## Appendix: Ring-diagram resummation and the electron–hole plasma in silicon

**Conventions.** A classical fluid with pair potential $u(r)$ fills a volume $V$ at temperature $T$, with $\beta=1/k_BT$ and number density $\rho$. The Mayer bond is $f(r)=e^{-\beta u(r)}-1$, and $\hat f(k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}f(r)$. The excess free energy $F^{\rm ex}$ is the Helmholtz free energy minus that of the ideal gas at equal $T$, $V$ and composition. The thermodynamic limit is taken first. Mayer's theorem for pair-additive forces then gives, as a power series in $\rho$,

$$-\frac{\beta F^{\rm ex}}{V}=\sum_{n\ge2}\frac{\rho^n}{n!}\,\frac1V\int d\mathbf r_1\cdots d\mathbf r_n\sum_{G\in B_n}\ \prod_{(ij)\in G}f(r_{ij}).\tag{1}$$

Here $B_2$ holds the single bond. For $n\ge3$, $B_n$ holds the connected labelled graphs on $n$ vertices that stay connected when any one vertex is removed.

### Problem 1. The value of one ring

A ring joins $n\ge3$ vertices in a single closed loop of $n$ bonds. Find the contribution of all labelled $n$-rings to (1).

**Solution.** An ordering of the $n$ labels around a loop can start at any of $n$ vertices and run in either of two directions without changing the graph. The number of distinct labelled rings is therefore $n!/(2n)=(n-1)!/2$. All of them have the same integral, so the factor $1/n!$ in (1) leaves the weight $1/(2n)$.

For the integral, insert $f(r)=\int\frac{d^3k}{(2\pi)^3}e^{i\mathbf k\cdot\mathbf r}\hat f(k)$ in each bond of $f(r_{12})f(r_{23})\cdots f(r_{n1})$. Integration over each vertex position makes the wavevectors of its two bonds equal. One common wavevector remains, and the last position integral gives $V$. Hence

$$-\frac{\beta F_n}{V}=\frac{\rho^n}{2n}\int\frac{d^3k}{(2\pi)^3}\,\hat f(k)^n .\tag{2}$$

### Problem 2. The sum of the rings

Sum (2) over $n\ge3$. Assume that $|\rho\hat f(k)|\le q<1$ for all $k$, and that $|\hat f|^3$ is integrable over $\mathbf k$.

**Solution.** Put $x=\rho\hat f(k)$. The terms $|x|^n/(2n)$ with $n\ge3$ are bounded by $|x|^3q^{n-3}/6$. This bound is summable and integrable, so sum and integral may be exchanged. From $-\ln(1-x)=\sum_{n\ge1}x^n/n$,

$$\sum_{n\ge3}\frac{x^n}{2n}=-\frac12\left[\ln(1-x)+x+\frac{x^2}{2}\right].$$

The minus sign on the left of (2) then yields

$$\frac{\beta F_{\rm ring}}{V}=\frac12\int\frac{d^3k}{(2\pi)^3}\left[\ln\bigl(1-\rho\hat f(k)\bigr)+\rho\hat f(k)+\frac{\rho^2\hat f(k)^2}{2}\right].\tag{3}$$

The two subtractions remove $n=1$ and $n=2$ from the logarithm. In an expansion in Mayer bonds there is no two-point ring, because two vertices share at most one bond $f$.

### Problem 3. Charges and the two-point ring

Let species $i$ have density $\rho_i$ and charge $z_ie$ in a medium of relative permittivity $\varepsilon_r$, with $\sum_i\rho_iz_i=0$. Regularise the Coulomb potential by a factor $e^{-\alpha r}$, $\alpha>0$:

$$\beta u_{ij}(r)=z_iz_j\,\ell\,\frac{e^{-\alpha r}}{r},\qquad \ell=\frac{e^2}{4\pi\varepsilon_0\varepsilon_rk_BT}.$$

Expand each Mayer bond in lines $-\beta u_{ij}$ and write down the sum of all rings made of such lines.

**Solution.** The expansion is

$$f_{ij}=-\beta u_{ij}+\tfrac12(\beta u_{ij})^2-\dots$$

*One line between two points.* This graph contributes $\frac12\sum_{ij}\rho_i\rho_j\beta\hat u_{ij}(0)=\frac{2\pi\ell}{\alpha^2}\bigl(\sum_i\rho_iz_i\bigr)^2=0$ to $\beta F^{\rm ex}/V$, by neutrality.

*Two lines between two points.* The quadratic term of $f_{ij}$ contributes $\frac12\sum_{ij}\rho_i\rho_j\int d^3r\,\frac12(\beta u_{ij})^2$ to $-\beta F^{\rm ex}/V$. Its weight is $\frac14$, which is $1/(2n)$ at $n=2$. The two-point ring thus continues the series (2) down to $n=2$.

*Longer rings.* For a mixture, each vertex carries $\rho_i$ and a sum over species. The transform of a line is $-\beta\hat u_{ij}(k)=-4\pi\ell z_iz_j/(k^2+\alpha^2)$. Each vertex touches two lines and so collects $\rho_iz_i^2$. The species sums factorise, and $\rho^n\hat f^n$ in (2) is replaced by

$$\left(-\frac{\kappa^2}{k^2+\alpha^2}\right)^n,\qquad \kappa^2=4\pi\ell\sum_i\rho_iz_i^2=\frac{e^2}{\varepsilon_0\varepsilon_rk_BT}\sum_i\rho_iz_i^2.\tag{4}$$

With the sum starting at $n=2$, the quadratic subtraction of (3) drops out:

$$\frac{\beta F_{\rm ring}}{V}=\frac12\int\frac{d^3k}{(2\pi)^3}\left[\ln\left(1+\frac{\kappa^2}{k^2+\alpha^2}\right)-\frac{\kappa^2}{k^2+\alpha^2}\right].\tag{5}$$

The ring approximation sets $F^{\rm ex}=F_{\rm ring}$ and omits all other graphs. Among the omitted terms are the third and higher powers of $\beta u_{ij}$ between two points, whose integrals diverge at $r=0$.

### Problem 4. The Coulomb limit

Evaluate (5) and let $\alpha\to0$. Show why the summation has to precede the limit.

**Solution.** Write $s=\kappa^2$ and $b=\sqrt{\alpha^2+s}$. The integral (5) vanishes at $s=0$, and its derivative is

$$\frac{d}{ds}\frac{\beta F_{\rm ring}}{V}=\frac{1}{4\pi^2}\int_0^\infty dk\,k^2\left[\frac1{k^2+b^2}-\frac1{k^2+\alpha^2}\right].$$

With $k^2/(k^2+b^2)=1-b^2/(k^2+b^2)$, the constants cancel. The remaining integrals are $\int_0^\infty b^2dk/(k^2+b^2)=\pi b/2$ and its counterpart with $\alpha$. The derivative is therefore $-(b-\alpha)/(8\pi)$, and integration from $0$ to $s$ gives

$$\frac{\beta F_{\rm ring}}{V}=-\frac1{12\pi}\left[(\alpha^2+\kappa^2)^{3/2}-\alpha^3-\tfrac32\alpha\kappa^2\right].\tag{6}$$

For $\kappa<\alpha$ the ring series converges to this function. For larger $\kappa$, (6) is its analytic continuation along the positive $\kappa^2$ axis. As $\alpha\to0$,

$$\boxed{\frac{\beta F_{\rm ring}}{V}=-\frac{\kappa^3}{12\pi}}\tag{7}$$

The substitution $k=\alpha t$ shows that the $n$-ring alone scales as $\kappa^{2n}\alpha^{3-2n}$. The two-point ring, for instance, contributes $-\kappa^4/(32\pi\alpha)$ to $\beta F_{\rm ring}/V$. Each ring with $n\ge2$ diverges as $\alpha\to0$, whereas the continued sum is finite. The power $\kappa^3\propto\rho^{3/2}$ at fixed composition is not an integer power of density, so no finite number of terms in a density series reproduces it.

The plot below shows the magnitudes of the continued sum (6) and of the two-point and three-point rings alone against $\alpha/\kappa$ at fixed $\kappa$, all divided by the magnitude of the Coulomb limit (7). To the right of $\alpha=\kappa$, where the ring series converges, the two-point ring lies close to the sum. Towards small $\alpha$ both single rings keep growing, the three-point ring faster, while the sum levels off at the Coulomb limit.

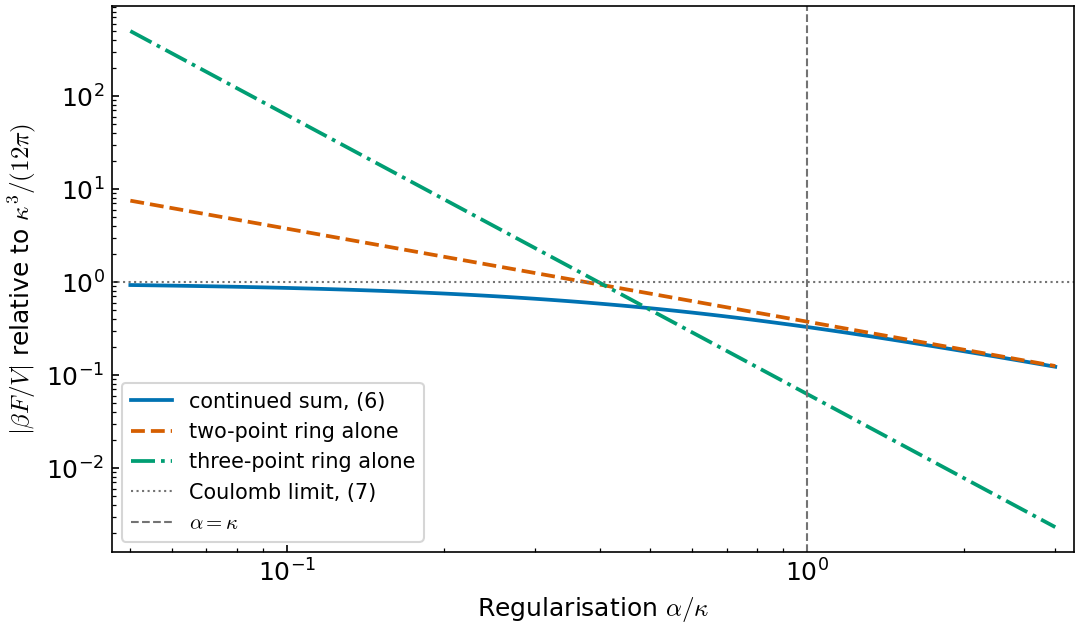

### Problem 5. Pressure and pair chemical potential

Let $\rho=\sum_i\rho_i$, and let $\varepsilon_r$ be independent of volume and density. Derive the pressure from (7). For electrons and holes of equal density $n_c$, also find the excess free energy of adding one pair at fixed $T$ and $V$.

**Solution.** At fixed particle numbers $\kappa^2\propto1/V$, so $\beta F_{\rm ring}=-V\kappa^3/(12\pi)\propto-V^{-1/2}$. Differentiation gives

$$-\frac{\partial(\beta F_{\rm ring})}{\partial V}=-\frac{\kappa^3}{24\pi}.$$

Adding the ideal-gas term,

$$\boxed{\beta P=\rho-\frac{\kappa^3}{24\pi}}\tag{8}$$

For the electron–hole plasma $z=\mp1$ and $\rho=2n_c$, hence $\kappa^2=8\pi\ell n_c$. The relative reduction of the pressure is

$$\frac{\kappa^3}{24\pi\rho}=\frac{\kappa\,(8\pi\ell n_c)}{48\pi n_c}=\frac{\kappa\ell}{6}.\tag{9}$$

Adding a pair preserves neutrality, and its excess chemical potential is

$$\mu^{\rm ex}_{\rm pair}=\frac{\partial}{\partial n_c}\left(-k_BT\frac{\kappa^3}{12\pi}\right)=-k_BT\,\frac{\kappa^3}{8\pi n_c}=-k_BT\,\kappa\ell=-\frac{e^2\kappa}{4\pi\varepsilon_0\varepsilon_r}.\tag{10}$$

### Problem 6. Non-degenerate plasma in silicon

Silicon at 300 K contains electrons and holes, each at a density of 10¹⁶ cm$^{-3}$. The static dielectric constant is 11.7 (compiled value, Ioffe Institute). Treat the carriers as classical point charges in a uniform dielectric, with band edges and masses independent of volume and density. For the test of degeneracy, give each species one parabolic, spin-degenerate band with an assumed density-of-states mass of 1 $m_e$. Find the ring corrections, and the carrier density at which the pressure is reduced by the fraction $\delta=$ 0.01.

**Solution.** *Degeneracy.* Let $\Lambda=h/\sqrt{2\pi m^*k_BT}$ and let $\zeta$ be the fugacity of one species. To second order, the ideal Fermi gas obeys

$$\frac{n_c\Lambda^3}{2}=\zeta-\frac{\zeta^2}{2^{3/2}},\qquad \frac{\beta P_c\Lambda^3}{2}=\zeta-\frac{\zeta^2}{2^{5/2}}.$$

Eliminating $\zeta$ gives $\beta P_c/n_c=1+n_c\Lambda^3/2^{7/2}$ to first order in $n_c\Lambda^3$. With $\Lambda=$ 4.30 nm, the relative increase is 7.04 × 10⁻⁵. This is less than one hundredth of the ring reduction found below, so the ideal part is taken as classical.

*Ring corrections.* The formulas of Problems 3 to 5 give:

| Quantity | Formula | Value |
|---|---|---|
| Coulomb length | $\ell$ | 4.76 nm |
| Screening length | $1/\kappa$ | 28.9 nm |
| Ring free energy density | $-k_BT\kappa^3/(12\pi)$ | −4.55 J/m$^3$ |
| Ideal carrier pressure | $2n_ck_BT$ | 82.8 Pa |
| Ring pressure | $-k_BT\kappa^3/(24\pi)$ | −2.27 Pa |
| Carrier pressure | $k_BT\,[2n_c-\kappa^3/(24\pi)]$ | 80.6 Pa |
| Relative reduction | $\kappa\ell/6$ | 0.0274 |
| Pair chemical potential, excess | $-k_BT\kappa\ell$ | −4.26 meV |

The separation of the electron and hole quasi-Fermi levels equals the free energy of adding one pair at fixed $T$ and $V$. At the stated carrier density, the rings therefore lower this separation by 4.26 meV relative to non-interacting carriers.

*Density for a given reduction.* Setting $\kappa\ell/6=\delta$ and using $\kappa^2=8\pi\ell n_c$ gives

$$n_c=\frac{36\,\delta^2}{8\pi\ell^3}=\frac{9\,\delta^2}{2\pi\ell^3}.$$

For the stated $\delta$ this is 1.33 × 10¹⁵ cm$^{-3}$ per species. Since the relative reduction grows as $\sqrt{n_c}$, the ring approximation gives a smaller fraction below this density and a larger one above it.